# Depletion width and barrier of a charged grain boundary in an atomically thin sheet: limits and scaling

## Model and conventions

A sheet of zero thickness lies in the plane $z=0$. A straight grain boundary along $y$, at $x=0$, holds trapped electrons with line charge $-Q$ ($Q>0$, charge per length). The sheet is n-type, and its ionised donors form a uniform positive charge $S$ per area. The premises are:

- One isotropic dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fills all space, and the sheet's own polarisability is neglected.
- For $|x|<w$ there are no mobile electrons. For $|x|>w$ the electrons screen perfectly, so the in-plane field $E_x$ is zero.
- The electron density falls continuously to zero at $|x|=w$. Thermal spreading and quantum kinetic energy are left out.

The potential of a line charge diverges at the line. The barrier $U$ is therefore defined as the rise in electron energy from the edge $|x|=w$ to a cutoff distance $|x|=a$. With $q$ the elementary charge, the natural energy scale is

$$E_0=\frac{qQ}{2\pi\varepsilon}.$$

## What dimensional analysis fixes

Express all units in coulomb, metre and volt. Then $Q$ is in C/m, $S$ in C/m² and $\varepsilon$ in C/(V m). The width $w$ can depend on these three quantities. Only $\varepsilon$ contains the volt, so it drops out:

$$w=C\,\frac{Q}{S},$$

with $C$ a pure number. For the barrier, the cutoff adds one dimensionless group, which can be taken as $\eta=a/w$:

$$U=E_0\,G(\eta).$$

The constant $C$ and the function $G$ require the field.

## The field fixes the constant

Counting donors in the strip alone would suggest $2wS=Q$. That count presumes a neutral sheet outside the strip, whereas the model requires zero in-plane field there. These conditions differ, because field lines also run through the dielectric.

Let $\zeta=x+iz$. In the charge-free half-space $z>0$ the combination $f=E_x-iE_z$ is an analytic function of $\zeta$. By symmetry, the local sheet charge is $\sigma=2\varepsilon E_z$ at $z=0^+$. Consider

$$f(\zeta)=-\frac{1}{2\varepsilon}\left[iS+\frac{Q}{\pi w}\,\frac{\sqrt{w^2-\zeta^2}}{\zeta}\right],$$

with the root positive on the strip $|x|<w$. It meets the conditions one by one:

- Near $\zeta=0$ it tends to $-Q/(2\pi\varepsilon\zeta)$, the field of the line charge.
- On the rest of the strip the root is real, so $E_z=S/(2\varepsilon)$ and $\sigma=S$.
- For $|x|>w$ the root is imaginary, so $E_x=0$.
- At $|x|=w$ the field is finite and $\sigma$ is continuous.

For a given $w$ no other bounded-edge solution exists that stays bounded at infinity. The difference of two such solutions, divided by $\sqrt{w^2-\zeta^2}$, is real on the whole axis. By reflection it extends to an entire function that vanishes at infinity, and by Liouville's theorem it is zero.

Far away, $\sqrt{w^2-\zeta^2}\to-i\zeta$, and $f$ tends to $-(i/2\varepsilon)[S-Q/(\pi w)]$. The field must vanish there, which gives

$$\boxed{w=\frac{Q}{\pi S}}$$

and hence $C=1/\pi$. Outside the strip the sheet charge is

$$\sigma(x)=S\left[1-\sqrt{1-\frac{w^2}{x^2}}\right],\qquad |x|>w.$$

The strip contains $2wS=2Q/\pi$, a fraction $2/\pi$ of the compensating charge. The rest lies in the partly depleted flanks. For $|x|\gg w$,

$$\sigma\simeq\frac{Sw^2}{2x^2}\left(1+\frac{w^2}{4x^2}\right).$$

Integrating the leading term over both sides shows that a fraction $w/(\pi X)$ of the compensating charge lies beyond distance $X\gg w$. The flanks thus decay as a power law.

## The barrier function

On the strip,

$$E_x=-\frac{Q}{2\pi\varepsilon}\,\frac{\sqrt{w^2-x^2}}{w\,x}.$$

Integration from $a$ to $w$, with $u=x/w$, gives

$$G(\eta)=\int_\eta^1\frac{\sqrt{1-u^2}}{u}\,du=\operatorname{arcosh}\frac1\eta-\sqrt{1-\eta^2},\qquad 0<\eta\le1.$$

For $\eta>1$ the cutoff lies where the in-plane field is zero, and $U=0$.

**Small $\eta$.** Expanding the logarithmic form of arcosh and the root gives

$$G=\ln\frac2\eta-1+\frac{\eta^2}{4}+O(\eta^4).$$

The leading barrier is therefore

$$U\simeq\frac{qQ}{2\pi\varepsilon}\left[\ln\frac{2w}{a}-1\right],\qquad a\ll w.$$

**$\eta$ close to 1.** Put $\delta=1-\eta$ and $u=1-t$. The integrand becomes $\sqrt{2t}\,(1+\tfrac34t+\dots)$, so

$$G=\frac{2\sqrt2}{3}\,\delta^{3/2}\left(1+\frac{9}{20}\delta+\dots\right).$$

The two leading forms are equal at $\eta_c=$ 0.557, which serves as the crossover. There each gives 0.278, while the full function gives 0.359. In this middle range the full $G$ should be used.

The full $G$ lies above both leading forms for $\eta<1$, and its distance from the nearer one is largest where they cross, at $\eta_c$. All three are plotted against $\eta=a/w$, the only variable in $G$, so no other parameter has to be fixed. Towards small $\eta$ the full curve approaches the logarithmic form, and towards $\eta=1$ the three-halves law.

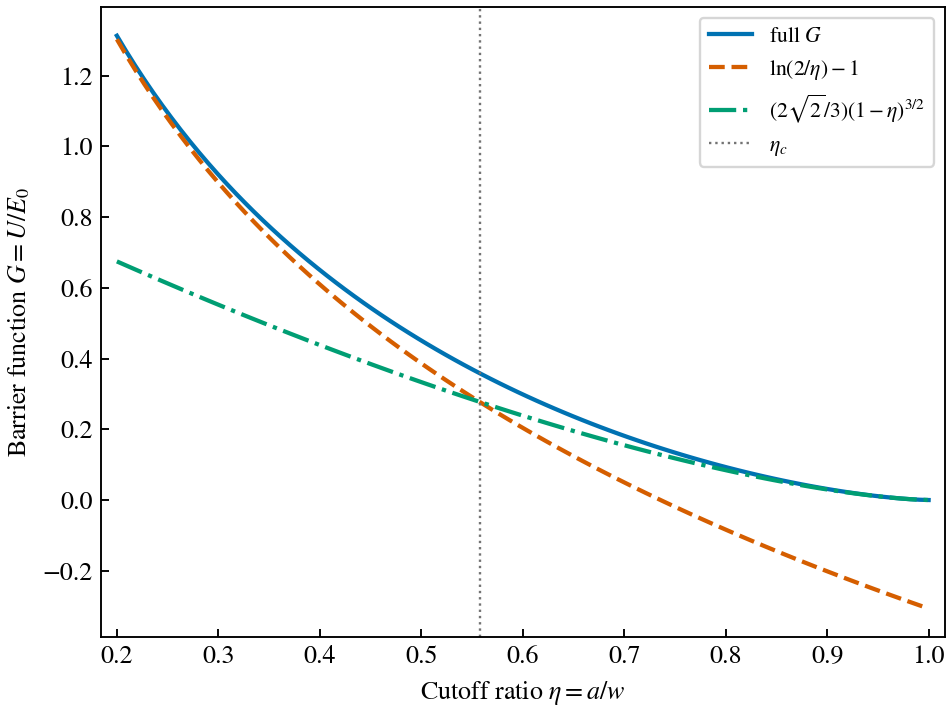

## Regimes of each parameter

**Doping $S$.** The width scales as $1/S$ throughout. For small $S$,

$$U\simeq E_0\left[\ln\frac{2Q}{\pi Sa}-1+\left(\frac{\pi Sa}{2Q}\right)^2\right],$$

so each tenfold reduction in doping adds $E_0\ln10$ to the leading barrier. At large $S$ the barrier vanishes at $S_*=Q/(\pi a)$. Just below this value, $\delta=1-S/S_*$ in the three-halves law above. The crossover is at $S_c=\eta_cS_*$.

**Line charge $Q$.** The width is linear in $Q$. For large $Q$ the bracket above still applies, but $E_0$ also grows with $Q$, so the barrier scales as $Q\ln Q$ to leading order. At small $Q$ the barrier vanishes at $Q_*=\pi Sa$. With $p=Q/Q_*-1\ll1$, both the prefactor and $\delta=p/(1+p)$ change, and

$$U\simeq\frac{qSa}{2\varepsilon}\,\frac{2\sqrt2}{3}\,p^{3/2}\left(1-\frac{p}{20}\right).$$

The crossover is at $Q_c=Q_*/\eta_c$.

**Cutoff $a$.** The width does not depend on $a$. For $a\ll w$ the barrier changes by $-E_0\ln2$ per doubling of $a$, to leading order. For $a\to w$ it follows the three-halves law with $\delta=1-a/w$. The crossover is at $a_c=\eta_cw$.

**Permittivity $\varepsilon$.** At fixed $Q$, $S$ and $a$, the barrier is proportional to $1/\varepsilon$ for small and large $\varepsilon$ alike, without a correction. The width is unchanged. A crossover appears when an outside energy such as $k_BT$ is introduced: $U=k_BT$ at $\varepsilon_T=qQG/(2\pi k_BT)$.

Since $dG/d\ln\eta=-\sqrt{1-\eta^2}$, the local exponents for intermediate values are

$$\frac{\partial\ln U}{\partial\ln S}=-\frac{\sqrt{1-\eta^2}}{G},\qquad \frac{\partial\ln U}{\partial\ln Q}=1+\frac{\sqrt{1-\eta^2}}{G}.$$

## Temperature as a test of the sharp edge

Let $x_T$ be the distance from the boundary at which the electron energy has risen by $k_BT$ above its value at the edge. It satisfies

$$G\!\left(\frac{x_T}{w}\right)=\tau,\qquad \tau=\frac{k_BT}{E_0}.$$

The layer $x_T<|x|<w$ has an energy rise below $k_BT$, and its thickness measures how sharp the edge is.

- **Low temperature, $\tau\ll1$:** with $\delta_0=(3\tau/2\sqrt2)^{2/3}$, inversion of the edge law gives $1-x_T/w\simeq\delta_0(1-\tfrac{3}{10}\delta_0)$. The layer thickness grows as $T^{2/3}$.
- **High temperature, $\tau\gg1$:** with $\eta_0=2e^{-(1+\tau)}$, inversion of the logarithmic law gives $x_T/w\simeq\eta_0(1+\tfrac14\eta_0^2)$. The layer then fills nearly the whole strip.

The two regimes meet at $x_T=\eta_cw$, which defines $T_c=E_0G(\eta_c)/k_B$.

## Numbers for a MoSe₂ boundary in Al₂O₃

The boundary holds 0.2 electron per nm. The donor density is assumed to be $N=S/q=$ 10¹² cm⁻². The surrounding oxide is modelled as isotropic, with $\varepsilon_r=$ 11.614, the compiled static value for corundum parallel to its c axis (Stokey 2021). The cutoff is set equal to the compiled in-plane lattice constant of bulk 2H MoSe₂, 3.289 Å (arXiv:1605.07067). The results belong to this model.

1. The half-width is $w=$ 6.37 nm, and $\eta=$ 0.0517.
2. The energy scale is $E_0=$ 49.6 meV.
3. The full function gives $G=$ 2.66 and $U=$ 132 meV. The logarithmic form gives 132 meV.
4. The local exponents are −0.376 for doping and 1.38 for line charge.

Two further assumed donor densities show the approach to the crossover:

| $N$ (cm⁻²) | $w$ (nm) | $\eta$ | $U$, full (meV) | $U$, logarithmic (meV) |
|---|---|---|---|---|
| 10¹¹ | 63.7 | 0.00517 | 246 | 246 |
| 10¹² | 6.37 | 0.0517 | 132 | 132 |
| 10¹³ | 0.637 | 0.517 | 21.0 | 17.5 |

The crossovers, each found with the other parameters held at their values for the main case, are:

| Parameter | Crossover |
|---|---|
| Donor density, $S_c/q$ | 1.08 × 10¹³ cm⁻² |
| Line density, $Q_c/q$ | 0.0185 nm⁻¹ |
| Cutoff, $a_c$ | 3.55 nm |
| Relative permittivity at which $U=k_BT$, at 300 K | 59.2 |
| Temperature, $T_c$ | 206 K |

Two premises can be checked against these values.

**Sharp edge.** At 300 K, $\tau=$ 0.521 and $x_T=$ 2.94 nm. The energy rise is below $k_BT$ over the outer 53.9 percent of the half-width, which is more than half of it. The quoted $w$ and $U$ are therefore values of the zero-temperature model and do not describe a sharp edge at 300 K.

**Uniform doping.** The mean donor spacing $N^{-1/2}$ equals $w$ at $N_d=Q^2/(\pi^2q^2)=$ 4.05 × 10¹¹ cm⁻². Below $N_d$ the half-width exceeds the spacing; above it the spacing is larger. The main case has a spacing of 10 nm and lies above $N_d$. Its uniform $S$ is thus a premise about the charge averaged along the boundary, and $w$ does not locate the edge around individual donors.

To leading order, one percent of the compensating charge lies beyond $X=100w/\pi=$ 203 nm. 